# Why does my nanowire reflect electrons where the mesh spacing doubles?

I am solving the effective-mass Schrödinger equation along a model germanium nanowire, using box integration and open boundaries. The potential is constant along the wire. At one node the axial spacing jumps from 1 nm to 2 nm. The differential equation gives no reflection in a constant potential, yet my transmission is below 1 and the density has ripples on the fine side. How large is the reflection caused by the mesh, how does it depend on energy, and should I grade the mesh or refine it?

---

## Answer

A wave of one energy has different group velocities on the two meshes, and the reflected amplitude is the difference of these velocities divided by their sum. The eight problems below derive this and then evaluate it for your wire.

Take a parabolic band with constant mass $m$ along the axis $x$, a constant potential and no scattering. The energy $E>0$ is measured from the band edge, and the time $\tau$ enters through the factor $e^{-iE\tau/\hbar}$. The equation to be discretised is

$$\psi''+K^2\psi=0,\qquad K^2=\frac{2mE}{\hbar^2},\qquad K>0 .$$

The mesh is taken to extend without end in both directions, so that no wave returns from a boundary.

### Problem 1. The box equations and their current

*The nodes $x_j$ have spacings $h_j=x_{j+1}-x_j$. Derive the box equations and show that they conserve a current on any such mesh.*

**Solution.** The box of node $j$ runs from the midpoint of the cell on its left to the midpoint of the cell on its right. Its width is $w_j=(h_{j-1}+h_j)/2$. Integrating the differential equation over the box gives the difference of $\psi'$ between the two faces plus $K^2\int\psi\,dx$. Box integration replaces each derivative by the difference quotient of its cell, and the integral by $w_j\psi_j$:

$$\frac{\psi_{j+1}-\psi_j}{h_j}-\frac{\psi_j-\psi_{j-1}}{h_{j-1}}+K^2w_j\psi_j=0. \tag{1}$$

Multiply by $\psi_j^*$ and take the imaginary part. The terms in $|\psi_j|^2$ are real and drop out. Since $\operatorname{Im}(\psi_j^*\psi_{j-1})=-\operatorname{Im}(\psi_{j-1}^*\psi_j)$, what remains says that

$$J=\frac{\hbar}{m}\,\frac{\operatorname{Im}(\psi_j^*\psi_{j+1})}{h_j} \tag{2}$$

has the same value in neighbouring cells, and hence in all cells. This is the probability current $(\hbar/m)\operatorname{Im}(\psi^*\psi')$ with the difference quotient in place of $\psi'$. Any current missing from the transmitted wave must therefore be reflected.

### Problem 2. Waves on a uniform mesh

*For constant spacing $h$, find the propagating solutions, their current, their group velocity and their energy range.*

**Solution.** Inserting $\psi_j=\lambda^j$ in (1) gives

$$\lambda+\lambda^{-1}=2-K^2h^2. \tag{3}$$

For $0<Kh<2$ the right side lies between $-2$ and $2$. The roots are then $\lambda=e^{\pm i\theta_h}$, where the phase advance per cell, $0<\theta_h<\pi$, obeys

$$\cos\theta_h=1-\frac{K^2h^2}{2},\qquad \sin\frac{\theta_h}{2}=\frac{Kh}{2}.$$

Write $c_h=\cos(\theta_h/2)=\sqrt{1-K^2h^2/4}$. The double-angle formula for the sine then gives

$$s_h\equiv\frac{\sin\theta_h}{h}=Kc_h=K\sqrt{1-\frac{K^2h^2}{4}}. \tag{4}$$

The general solution is $\psi_j=Ae^{ij\theta_h}+Be^{-ij\theta_h}$. In the product $\psi_j^*\psi_{j+1}$ the two cross terms are complex conjugates of each other, so their sum is real. Equation (2) becomes

$$J=\frac{\hbar s_h}{m}\left(|A|^2-|B|^2\right),$$

which identifies $A$ as the wave moving to the right and $B$ as the wave moving to the left.

The wave number on the mesh is $k_h=\theta_h/h$, and the dispersion relation is $E=\hbar^2(1-\cos k_hh)/(mh^2)$. The group velocity is thus

$$v_h=\frac1\hbar\frac{dE}{dk_h}=\frac{\hbar s_h}{m}.$$

It falls to zero at $Kh=2$, the top of the mesh band, whose energy is

$$E_h=\frac{2\hbar^2}{mh^2},\qquad\text{so that}\qquad \frac{K^2h^2}{4}=\frac{E}{E_h}. \tag{5}$$

### Problem 3. The junction

*The spacing is $a$ to the left of node 0 and $b$ to the right, with $Ka<2$ and $Kb<2$. Find the matching conditions and the reflection of a wave arriving from the left.*

**Solution.** Equation (1) holds at all nodes other than 0 if

$$\psi_j=Ae^{ij\theta_a}+Be^{-ij\theta_a}\quad(j\le0),\qquad \psi_j=Ce^{ij\theta_b}+De^{-ij\theta_b}\quad(j\ge0).$$

Both forms extend to $j=0$, because $\psi_0$ appears in the equations of nodes $-1$ and $1$. Hence $\psi_0=A+B=C+D$.

The equation of node 0 remains:

$$\frac{\psi_1-\psi_0}{b}-\frac{\psi_0-\psi_{-1}}{a}+K^2\,\frac{a+b}{2}\,\psi_0=0 .$$

The cosine and sine found in Problem 2 combine into

$$\frac{e^{\pm i\theta_h}-1}{h}=-\frac{K^2h}{2}\pm is_h, \tag{6}$$

so the two difference quotients are

$$\frac{\psi_1-\psi_0}{b}=-\frac{K^2b}{2}\psi_0+is_b(C-D),$$

$$\frac{\psi_0-\psi_{-1}}{a}=\frac{K^2a}{2}\psi_0+is_a(A-B).$$

Their difference contains $-K^2(a+b)\psi_0/2$, which cancels the box term. The matching conditions are therefore

$$A+B=C+D,\qquad s_a(A-B)=s_b(C-D). \tag{7}$$

For incidence from the left put $A=1$, $B=r$, $C=t$ and $D=0$, with all phases referred to node 0. Then $1+r=t$ and $s_a(1-r)=s_bt$, which gives

$$\boxed{\,r=\frac{s_a-s_b}{s_a+s_b}\,},\qquad t=\frac{2s_a}{s_a+s_b}. \tag{8}$$

Since $v_h$ is proportional to $s_h$, this is also $r=(v_a-v_b)/(v_a+v_b)$. The reflected and transmitted fractions of the current are

$$R=r^2,\qquad \mathcal T=\frac{s_b}{s_a}t^2=\frac{4s_as_b}{(s_a+s_b)^2}=1-R,$$

as Problem 1 requires. By (4), $s_h$ decreases as $h$ grows, so $r$ is positive for a wave entering the coarser mesh. Exchanging $a$ and $b$ reverses the sign of $r$ and leaves $R$ unchanged. From here on take $b>a$.

### Problem 4. Small spacings

*Find the leading term of $r$ for small $Ka$ and $Kb$, and bound its error.*

**Solution.** Cancel $K$ in (8) and multiply numerator and denominator by $c_a+c_b$. With $c_a^2-c_b^2=K^2(b^2-a^2)/4$,

$$r=\frac{c_a^2-c_b^2}{(c_a+c_b)^2}=r_0\,\frac{4}{(c_a+c_b)^2},$$

where

$$\boxed{\,r_0=\frac{K^2(b^2-a^2)}{16}\,}=\frac E4\left(\frac1{E_b}-\frac1{E_a}\right). \tag{9}$$

Both $c_a$ and $c_b$ tend to 1 for small spacings, so $r_0$ is the leading term. Expanding $c_h=1-K^2h^2/8+O(K^4h^4)$ gives the next one:

$$r=r_0\left[1+\frac{K^2(a^2+b^2)}{8}+O(K^4b^4)\right].$$

For a bound, note that $r_0/r$ is the square of the mean of $c_a$ and $c_b$. It therefore lies between $c_b^2$ and $c_a^2$, and (5) turns this into

$$\frac{E}{E_a}<\frac{r-r_0}{r}<\frac{E}{E_b}\qquad(0<E<E_b). \tag{10}$$

Thus $r_0$ underestimates $r$, by a fraction smaller than $E/E_b$. To leading order the amplitude is proportional to $E$ and the reflected current to $E^2$. Halving both spacings divides $r_0$ by 4 and $r_0^2$ by 16.

The quantity $s_h$ in (8) cannot be replaced by the mesh wave number. Expanding $k_h=(2/h)\arcsin(Kh/2)$ gives $k_h\approx K(1+K^2h^2/24)$. The ratio $(k_a-k_b)/(k_a+k_b)$ then has the leading term $-r_0/3$, with the wrong sign and a third of the size.

### Problem 5. Above the top of the coarse band

*Find $r$ for $E_b<E<E_a$, where the fine mesh carries a wave and the coarse mesh does not.*

**Solution.** Now $Kb>2$, and the right side of (3) is below $-2$ on the coarse mesh. The root that stays bounded as $j\to+\infty$ is

$$\lambda=-e^{-\gamma},\qquad \cosh\gamma=\frac{K^2b^2}{2}-1,\qquad\gamma>0 .$$

The solution $\psi_j=t\lambda^j$ alternates in sign and decays. In place of (6) we have

$$\frac{\lambda-1}{b}=\frac{\lambda+\lambda^{-1}-2}{2b}+\frac{\lambda-\lambda^{-1}}{2b}=-\frac{K^2b}{2}+\sigma_b,$$

with $\sigma_b=(\sinh\gamma)/b=K\sqrt{K^2b^2/4-1}$. The steps of Problem 3 carry over with $is_b$ replaced by $\sigma_b$, and so

$$r=\frac{s_a+i\sigma_b}{s_a-i\sigma_b},\qquad |r|=1 .$$

This joins (8) continuously, since $s_b\to0$ and $r\to1$ as $E$ rises to $E_b$. Above $E_a$ neither mesh has a propagating wave. The junction therefore transmits no current at any energy above $E_b$.

### Problem 6. An intermediate zone

*Insert $N$ cells of spacing $d$, with $a<d<b$, between the two meshes. Find the reflection amplitude $r_d$ for $E<E_b$.*

**Solution.** The junctions are now at nodes 0 and $N$. Taken separately, they have the amplitudes

$$r_1=\frac{s_a-s_d}{s_a+s_d},\qquad r_2=\frac{s_d-s_b}{s_d+s_b},$$

both positive. At node $N$ the ratio of the left-moving to the right-moving wave in the zone is $r_2$. Going back to node 0 multiplies the left-moving wave by $e^{iN\theta_d}$ and the right-moving wave by $e^{-iN\theta_d}$. The ratio there is $r_2z$, with $z=e^{2iN\theta_d}$.

Dividing the second condition in (7) by the first, at node 0, gives

$$s_a\frac{1-r_d}{1+r_d}=s_d\frac{1-r_2z}{1+r_2z},\qquad\text{hence}\qquad r_d=\frac{r_1+r_2z}{1+r_1r_2z}. \tag{11}$$

Three consequences follow.

- As $K\to0$ at fixed $N$ and $d$, the factor $z$ tends to 1. The leading term is then $K^2[(d^2-a^2)+(b^2-d^2)]/16=r_0$, so a zone much shorter than the wavelength leaves the leading reflection unchanged.
- The reflection vanishes when $r_1=r_2$ and $z=-1$. This requires $s_d^2=s_as_b$ and a zone that is an odd number of quarter wavelengths long.
- When $z=1$, the first equation in (11) reduces to $s_a(1-r_d)/(1+r_d)=s_b$. The reflection is then that of the abrupt junction.

### Problem 7. Errors in the density and the current

*For the abrupt junction, find the density of the state incident from the left at $E<E_b$. Then find the fraction of the current lost between two nondegenerate reservoirs at temperature $T$.*

**Solution.** The amplitude $r$ is real, so for unit incident density

$$|\psi_j|^2=1+r^2+2r\cos(2j\theta_a)\quad(j\le0),\qquad |\psi_j|^2=(1+r)^2\quad(j\ge0).$$

The differential equation gives 1 everywhere. On the fine side the nodes sample a ripple of period $\pi a/\theta_a$ between the limits $(1-r)^2$ and $(1+r)^2$, which differ by $4r$. The density error of this state is of first order in $r$, while its transmission error is of second order.

For the current, use the Landauer formula for coherent transport in one band, keeping the potential flat. The current is proportional to the integral over energy of the transmission times the difference of the two reservoir occupations. With Boltzmann statistics that difference is proportional to $e^{-E/k_BT}$.

The differential equation has transmission 1 at every $E>0$. The mesh has $1-r^2$ below $E_b$ and, by Problem 5, zero above. The fraction of the current lost is therefore

$$\delta=\int_0^{E_b}r^2\,e^{-E/k_BT}\,\frac{dE}{k_BT}+e^{-E_b/k_BT}. \tag{12}$$

For $k_BT\ll E_b$ the weight is concentrated where $r\approx r_0$. Insert (9), extend the integral to infinity and use $\int_0^\infty u^2e^{-u}\,du=2$. The leading term is

$$\delta_0=\frac{(k_BT)^2}{8}\left(\frac1{E_b}-\frac1{E_a}\right)^2. \tag{13}$$

### Problem 8. The nanowire with doubled spacing

*Model the germanium wire by one parabolic subband with an assumed axial mass of 0.1 electron masses. The numbers that follow belong to this model, not to germanium as a material. The spacing doubles from $a$ = 1 nm to $b$ = 2 nm.*

*(a) Find the reflection and the density ripple. (b) Find the current lost at 300 K. (c) Find the effect of 2 intermediate cells of 1.5 nm. (d) Find the largest $a$ for which an abrupt doubling keeps $r$ at or below 0.01 up to 200 meV.*

**Solution.** First reduce the wire to one dimension. Take a constant cross-section, a potential independent of $x$, a principal axis of the mass tensor along $x$, and the same transverse mesh in every slice. In the three-dimensional box equations, the transverse fluxes of slice $j$ are proportional to $w_j$, as is the energy term.

Let $\chi_n$ be an eigenvector of the transverse box equations with energy $\varepsilon_n$. The product $\psi_j\chi_n$ then solves the full equations if $\psi_j$ obeys (1), with $E$ equal to the total energy minus $\varepsilon_n$. The junction does not mix subbands, and the results above apply with $E$ measured from the subband edge.

**(a)** For $b=2a$ and $Ka<1$, equations (8) and (9) become

$$r=\frac{\sqrt{1-K^2a^2/4}-\sqrt{1-K^2a^2}}{\sqrt{1-K^2a^2/4}+\sqrt{1-K^2a^2}},\qquad r_0=\frac{3K^2a^2}{16}=\frac{3E}{16E_b}. \tag{14}$$

By (5) the band tops are $E_a$ = 1524 meV and $E_b$ = 381 meV. Between these energies the wave is totally reflected. Below $E_b$ the values are as follows, with the last column belonging to part (c).

| $E$ (meV) | $Kb$ | $r_0$ | $r$ | $R$ | $\lvert r_d\rvert$ |
|---|---|---|---|---|---|
| 25 | 0.512 | 0.0123 | 0.0128 | 1.65 × 10⁻⁴ | 0.00932 |
| 100 | 1.02 | 0.0492 | 0.0591 | 0.00349 | 0.0132 |
| 200 | 1.45 | 0.0984 | 0.150 | 0.0224 | 0.106 |
| 350 | 1.92 | 0.172 | 0.509 | 0.260 | 0.509 |

The leading term falls short of $r$ by 4.1% in the first row and by 66% in the last, both within the bounds (10).

At 100 meV the junction reflects 0.349% of the current. The ripple on the fine side has a period of 6.06 nm, and its limits differ by 23.6% of the incident density.

**(b)** At 300 K the ratio $k_BT/E_b$ is 0.0679. Equation (12) gives a current loss of 0.0441%, and its leading term (13) gives 0.0324%.

**(c)** The last column of the table follows from (11). At 100 meV the phase $2N\theta_d$ is 1.00 times $\pi$. The two partial reflections nearly oppose each other, and $|r_d|/r$ is 0.224. At 350 meV the phase is 2.04 times $\pi$, so they nearly add, and the ratio is 0.999. At 25 meV it is 0.727. The benefit of this zone thus depends on the energy.

The exact amplitude $r$ of the abrupt junction is compared in the figure with its leading term $r_0$ and with $|r_d|$ for 2 intermediate cells of 1.5 nm, all for $a$ = 1 nm, $b$ = 2 nm and a mass of 0.1 electron masses. The leading term follows $r$ at low energy but falls increasingly short as $r$ climbs towards 1 at $E_b$ = 381 meV. The zone lowers the reflection most near 100 meV, where the two partial reflections oppose each other, and gives almost no benefit near 350 meV, where they add.

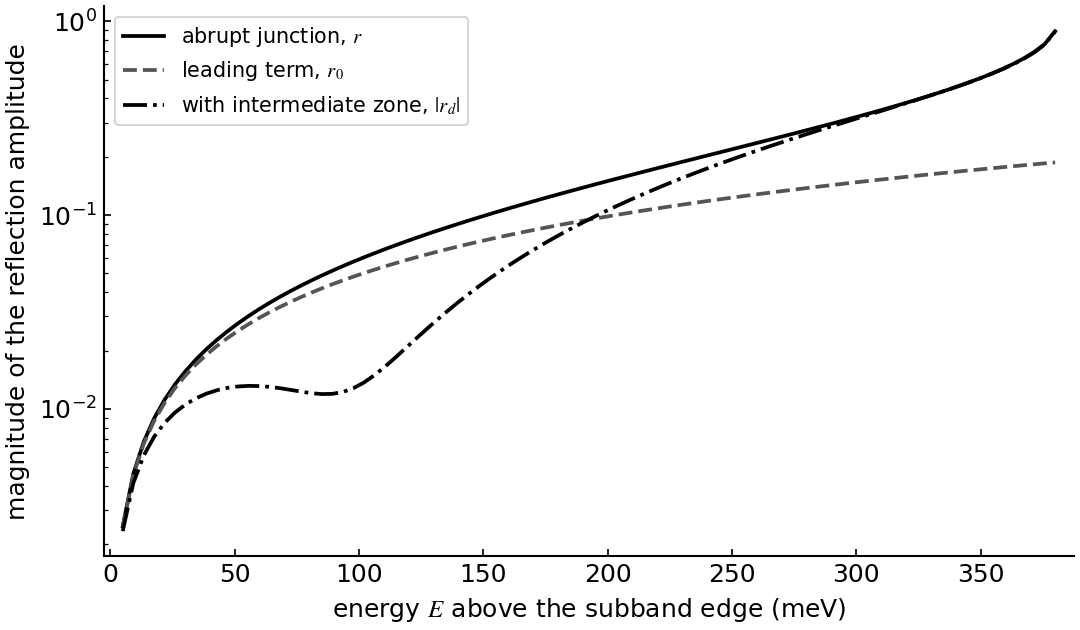

**(d)** For an abrupt doubling, (14) can be written as

$$\left(\frac{1-r}{1+r}\right)^2=\frac{1-K^2a^2}{1-K^2a^2/4}.$$

The right side decreases from 1 to 0 as $Ka$ goes from 0 to 1. Hence $r$ increases with $Ka$, and the highest energy of the range sets the limit. Solving for $K^2a^2$ gives

$$K^2a^2=\frac{16\,r}{(3+r)(1+3r)}.$$

At 200 meV the model has $K$ = 0.725 nm⁻¹. With $r$ = 0.01, the largest fine spacing is 0.314 nm, followed by a coarse spacing of 0.627 nm. On that mesh the junction reflects at most 0.01% of the current at every energy up to 200 meV above the subband edge.